# Field singularity at a vertical-sidewall Schottky edge

Dear colleague,

At the foot of your nickel sidewall the ideal field varies as $r^{v-1}$, where $r$ is the distance from the metal corner and

$$v=\frac{2}{\pi}\arctan\sqrt{1+2\kappa},\qquad \kappa=\frac{\varepsilon_d}{\varepsilon_s}.$$

For Ga2O3 beside BaTiO3 this gives $v=$ 0.9004, so the field grows as $r^{-\delta}$ with $\delta=1-v=$ 0.0996. An exponent this small has a second consequence: a companion term with exponent $+\delta$ can hide the power law over most of the accessible distances. Below I derive both statements and locate the crossovers.

## Geometry and premises

The metal fills a quadrant and rests on the flat semiconductor surface. The dielectric fills the quadrant beside the sidewall, and the semiconductor fills the half-space below. The structure is uniform along the edge, the metal is an equipotential at $\phi=0$, and both insulating regions respond linearly and isotropically. The semiconductor is depleted within the radius $R$ considered.

I measure $\theta$ from the sidewall through the dielectric, which occupies $0<\theta<\pi/2$. In the semiconductor I use the angle $\chi=3\pi/2-\theta$, measured from the underside of the contact, with $0<\chi<\pi$. The depth is $y=r\sin\chi$. Reverse bias on n-type material makes $\phi$ positive in the semiconductor; field strengths below are magnitudes, unless a component is named.

For the numbers I take:

- relative permittivity 10.2 for Ga2O3, the compiled room-temperature value along a* (Gopalan 2020), used here for every direction in the plane;
- relative permittivity 200 for BaTiO3, as specified for your structure;
- an assumed outer radius $R=$ 1 µm and an assumed reference contact field $E_0=$ 10⁶ V/cm at $r=R$;
- an assumed smallest radius $r_c=$ 1 nm at which I evaluate the continuum formulas.

The field values are therefore those of a model with your permittivities.

## What dimensional analysis fixes

With a uniform charge density $\rho$ in the semiconductor, the field $E$ can depend on $r$, $R$, $E_0$, $\varepsilon_s$, $\varepsilon_d$ and $\rho$, besides the angle and the shape of the outer boundary data. Three independent dimensions (voltage, length, charge) leave

$$\frac{E}{E_0}=F\!\left(\frac rR,\ \kappa,\ \frac{\rho R}{\varepsilon_sE_0}\right).$$

The corner itself contains no length. Its charge-free equations keep their form when $r$ is rescaled, so I seek solutions $\phi=r^{p}f(\theta)$. A coefficient of such a term has the unit V/m$^{p}$, and $R$ must enter to supply the missing power of length. Dimensional analysis cannot give $p$; the angular problem does.

## The exponents

Laplace's equation and zero potential on the metal give

$$\phi_d=A\,r^{p}\sin p\theta,\qquad \phi_s=B\,r^{p}\sin p\chi .$$

At the interface, $\theta=\pi/2$ and $\chi=\pi$. Continuity of potential and of normal displacement require

$$A\sin\frac{p\pi}{2}=B\sin p\pi,\qquad \varepsilon_dA\cos\frac{p\pi}{2}=-\varepsilon_sB\cos p\pi .$$

The minus sign arises because $\chi$ runs opposite to $\theta$. A nonzero solution exists if

$$\sin\frac{p\pi}{2}\left[\varepsilon_s\cos p\pi+2\varepsilon_d\cos^2\frac{p\pi}{2}\right]=0 .$$

Since $2\cos^2(p\pi/2)=1+\cos p\pi$, the bracket vanishes when

$$\cos p\pi=-\frac{\kappa}{1+\kappa}.$$

The smallest positive root $v$ lies between $1/2$ and $1$. The identity $\tan^2(v\pi/2)=(1-\cos v\pi)/(1+\cos v\pi)=1+2\kappa$ turns it into the arctangent above. Finite electrostatic energy at the corner excludes negative exponents. The positive exponents begin with

$$v,\quad 2-v,\quad 2,\quad 2+v,\ \ldots$$

For the first term the amplitude ratio is

$$\frac{A}{B}=g=2\cos\frac{v\pi}{2}=\sqrt{\frac{2}{1+\kappa}} .$$

The gradient of $r^v\sin v\theta$ has magnitude $vr^{v-1}$ at every angle. Thus $g$ is also the ratio of the field in the dielectric to that in the semiconductor at equal $r$, for the leading term. In your structure $g=$ 0.312. For the second term the same matching gives $A/B=-g$.

Can the leading coefficient vanish? The angular functions are orthogonal with weight $\varepsilon(\theta)$, and the first one is positive at all interior angles. If the charge-free potential is nonnegative on the arc $r=R$ and not zero throughout, its projection on the first function is positive. The singular term is then present.

## Small and large permittivity ratio

Differentiation gives

$$\frac{dv}{d\kappa}=\frac{1}{\pi(1+\kappa)\sqrt{1+2\kappa}} .$$

Expanding this and integrating from $v(0)=1/2$ yields, for $\kappa\ll1$,

$$v=\frac12+\frac{\kappa}{\pi}-\frac{\kappa^2}{\pi}+O(\kappa^3).$$

For $\kappa\gg1$ I use $\delta=(2/\pi)\arctan(1/\sqrt{1+2\kappa})$. With $u=1/\sqrt{2\kappa}$, the argument is $u-u^3/2+\ldots$, and the arctangent subtracts a further $u^3/3$. Hence

$$\delta=\frac{\sqrt2}{\pi\sqrt\kappa}\left[1-\frac{5}{12\kappa}+O(\kappa^{-2})\right].$$

The two leading forms, $\delta=1/2$ and $\delta=\sqrt2/(\pi\sqrt\kappa)$, meet at

$$\kappa_\times=\frac{8}{\pi^2}.$$

On Ga2O3 this corresponds to a dielectric of relative permittivity 8.27. At that point the full formula gives $\delta=$ 0.352. Your ratio, $\kappa=$ 19.6, lies on the large side: the two-term expansion gives 0.09950, against 0.09957 from the full formula.

The inverse square root also sets the return on more permittivity. Doubling $\varepsilon_d$ from your value lowers $\delta$ from 0.0996 to 0.0711.

## Small and large distance: two outer conditions

The first two terms give the field on the underside of the contact as

$$E_c(r)=E_1\left(\frac rR\right)^{-\delta}+E_2\left(\frac rR\right)^{\delta}.$$

Their ratio changes as $(r/R)^{2\delta}$. For small $\delta$ that is a slow change, so the outer condition matters far inside $R$. I compare two model conditions and set all higher terms to zero in both.

**Pure condition.** The arc data contain the first angular function alone. Then $E_1=E_0$, $E_2=0$, and

$$\frac{E_c}{E_0}=\left(\frac Rr\right)^{\delta}.$$

**Pinned condition.** The two terms are mixed so that the semiconductor–dielectric interface is at the metal potential at $r=R$. Since their interface potentials have opposite signs, this requires $B_1R^v=B_2R^{2-v}$. With $E_c(R)=E_0$ one finds $E_1=vE_0/2$ and $E_2=(2-v)E_0/2$. Writing $\ell=\ln(R/r)$,

$$\frac{E_c}{E_0}=\cosh(\delta\ell)-\delta\sinh(\delta\ell).$$

For $\delta\ell\ll1$ and $\delta\ll1$ this becomes

$$\frac{E_c}{E_0}=1+\delta^2\left(\frac{\ell^2}{2}-\ell\right)+\ldots$$

The linear term in $\delta$ has cancelled. Inserting $\delta^2\simeq2/(\pi^2\kappa)$, the field correction scales as $1/\kappa$ at fixed $r/R$. Under the pure condition it is $\delta\ell$, which scales as $1/\sqrt\kappa$. At the opposite end, $\delta\ell\gg1$,

$$\frac{E_c}{E_0}=\frac v2\left(\frac Rr\right)^\delta\left[1+\frac{2-v}{v}\left(\frac rR\right)^{2\delta}\right].$$

The limits do not commute. Taking $\kappa\to\infty$ at fixed $r$ gives the uniform field $E_0$; taking $r\to0$ at fixed $\kappa$ gives a divergence.

## Where the power law emerges

If you plot $\ln E_c$ against $\ln r$, the negative slope is a local exponent. For the pinned condition,

$$\delta_{\rm loc}=-\frac{d\ln E_c}{d\ln r}=\delta\tanh\!\left(\delta\ell-\operatorname{artanh}\delta\right).$$

It starts at $-\delta^2$ at $r=R$, passes through zero and approaches $\delta$ as $r\to0$. I define the crossover radius $r_h$ by $\delta_{\rm loc}=\delta/2$. Because $\operatorname{artanh}(1/2)=\tfrac12\ln3$,

$$r_h=R\exp\!\left[-\frac{\operatorname{artanh}\delta+\tfrac12\ln3}{\delta}\right].$$

For large $\kappa$, $\operatorname{artanh}\delta/\delta$ tends to 1, and

$$r_h\simeq\frac{R}{e}\,\exp\!\left[-\frac{\pi\ln3}{2}\sqrt{\frac{\kappa}{8}}\cdot2\right].$$

The crossover thus moves inward exponentially in $\sqrt\kappa$. The following table compares an empty gap, a dielectric matched to the semiconductor, and your BaTiO3. The field ratios are $E_c/E_0$ at $r_c$.

| Relative $\varepsilon_d$ | $v$ | $\delta$ | Pure | Pinned | $r_h$ (nm) |
|---|---|---|---|---|---|
| 1 | 0.528 | 0.472 | 26.0 | 6.89 | 105 |
| 10.2 | 0.667 | 0.333 | 10 | 3.40 | 68.0 |
| 200 | 0.900 | 0.0996 | 1.99 | 1.17 | 1.47 |

In your case the crossover occurs at 1.47 nm, although the outer radius is 1 µm. At $r_c$ the local exponent is 0.0526, compared with the asymptotic 0.0996. A fitted slope taken farther out would therefore underestimate $\delta$ under the pinned condition.

The distance $r$ from the metal corner is varied in the plot, which shows $\delta_{\rm loc}/\delta$ under the pinned condition for the three dielectrics of the table, with $R=$ 1 µm and a relative semiconductor permittivity of 10.2 held fixed. Each curve starts below zero at $r=R$, rises as $r$ decreases and crosses one half at its own $r_h$. At 1 nm the empty gap and the matched dielectric are close to their asymptotic exponents, whereas BaTiO3 has only just passed the halfway mark.

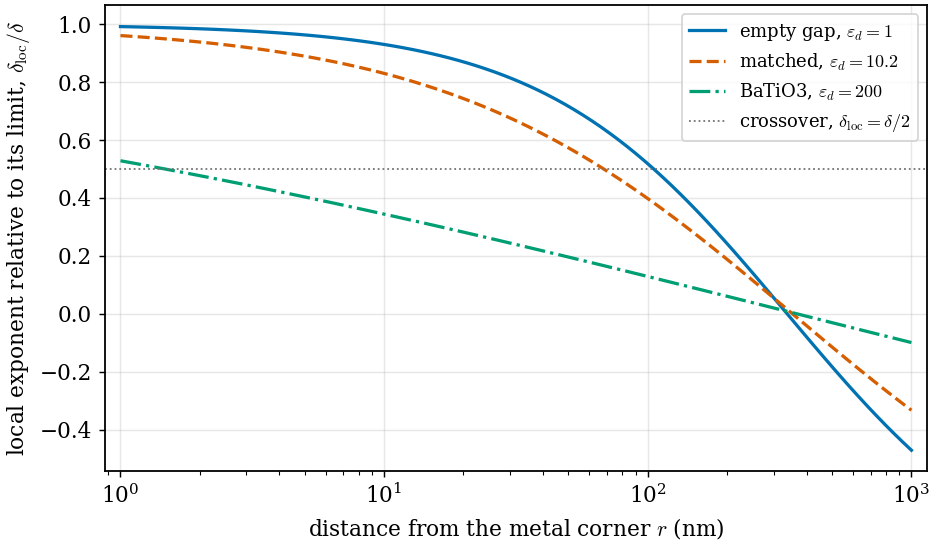

An average over a contact strip of width $w$, starting at the corner, stays finite because $v>0$. Integration gives

$$\frac{\langle E_c\rangle_w}{E_0}=\frac1v\left(\frac Rw\right)^\delta\quad\text{(pure)},\qquad
\frac{\langle E_c\rangle_w}{E_0}=\cosh\!\left(\delta\ln\frac Rw\right)\quad\text{(pinned)}.$$

For an assumed strip of 10 nm the ratios are 1.76 and 1.11. The corresponding mean fields are 1.76 × 10⁶ V/cm and 1.11 × 10⁶ V/cm. The exponent alone does not determine the load on the contact; the outer condition must be known too.

## Space charge and interface charge

Let the charge density depend on depth, $\rho=\rho(y)$, and be bounded. A particular solution is

$$\phi_p=-\frac1{\varepsilon_s}\int_0^y(y-t)\rho(t)\,dt\ \text{ in the semiconductor},\qquad \phi_p=0\ \text{ in the dielectric}.$$

Two derivatives give $-\rho/\varepsilon_s$, as Poisson's equation demands. Both $\phi_p$ and its normal derivative vanish at $y=0$, so the metal and interface conditions hold. The remainder obeys the charge-free problem and has the exponents found above. Charge can change their coefficients through the outer boundary, but not the exponents.

For uniform $\rho$ the added field has magnitude $\rho y/\varepsilon_s$. Directly below the corner, where $y=r$, its ratio to the leading field is

$$S\left(\frac rR\right)^{1+\delta},\qquad S=\frac{\rho R}{\varepsilon_sE_1}.$$

The magnitudes match at $r_\rho=RS^{-1/(1+\delta)}$. For $S\ll1$ this lies outside $R$, and for $S\gg1$ it lies deep inside. In either regime the ratio vanishes as $r\to0$.

A uniform sheet charge $\sigma$ on the semiconductor–dielectric interface is a sharper test. It adds $\phi_\sigma=-\sigma y/\varepsilon_s$ in the semiconductor and zero in the dielectric. This satisfies the jump in displacement and the metal condition. The added field is uniform, with ratio

$$T\left(\frac rR\right)^{\delta},\qquad T=\frac{\sigma}{\varepsilon_sE_1},$$

to the leading field. The leading exponent again survives, but the sheet term fades with the small power $\delta$. The magnitudes match at $r_\sigma=RT^{-1/\delta}$.

Take the pure condition, an assumed donor density of 10¹⁶ cm$^{-3}$, fully ionised, and separately an assumed positive sheet density of 10¹² elementary charges per cm$^2$. Then:

| Charge | Group at $R$ | Ratio to leading field at $r_c$ | Density for group $=1$ |
|---|---|---|---|
| Volume | $S=$ 0.177 | 8.92 × 10⁻⁵ | 5.64 × 10¹⁶ cm$^{-3}$ |
| Sheet | $T=$ 0.177 | 0.0892 | 5.64 × 10¹² cm$^{-2}$ |

The volume-charge crossover is at 4.82 µm, outside the model radius. The sheet crossover is far more sensitive to density: at $T=1$ it sits at $R$, while at $T=2$ it has moved in to 0.948 nm, below $r_c$.

## Reading your structure

The permittivity ratio sets $\delta$, with its own crossover at $\kappa_\times=8/\pi^2$. The outer condition sets the distance at which that exponent appears; under the pinned condition it is $r_h$. The charge groups set $r_\rho$ and $r_\sigma$.

To extract $E_1$ and $E_2$ from computed contact fields, subtract the known uniform sheet contribution if there is one, then fit the two powers $r^{-\delta}$ and $r^{\delta}$ together at radii $r\ll R$, with $\delta$ fixed by $\kappa$. The restriction to small radii suppresses the higher terms, whose contact fields begin with one proportional to $r$. The fitted $E_1$ is the strength of the singularity, and $E_2/E_1$ tells you how far the second term reaches inward.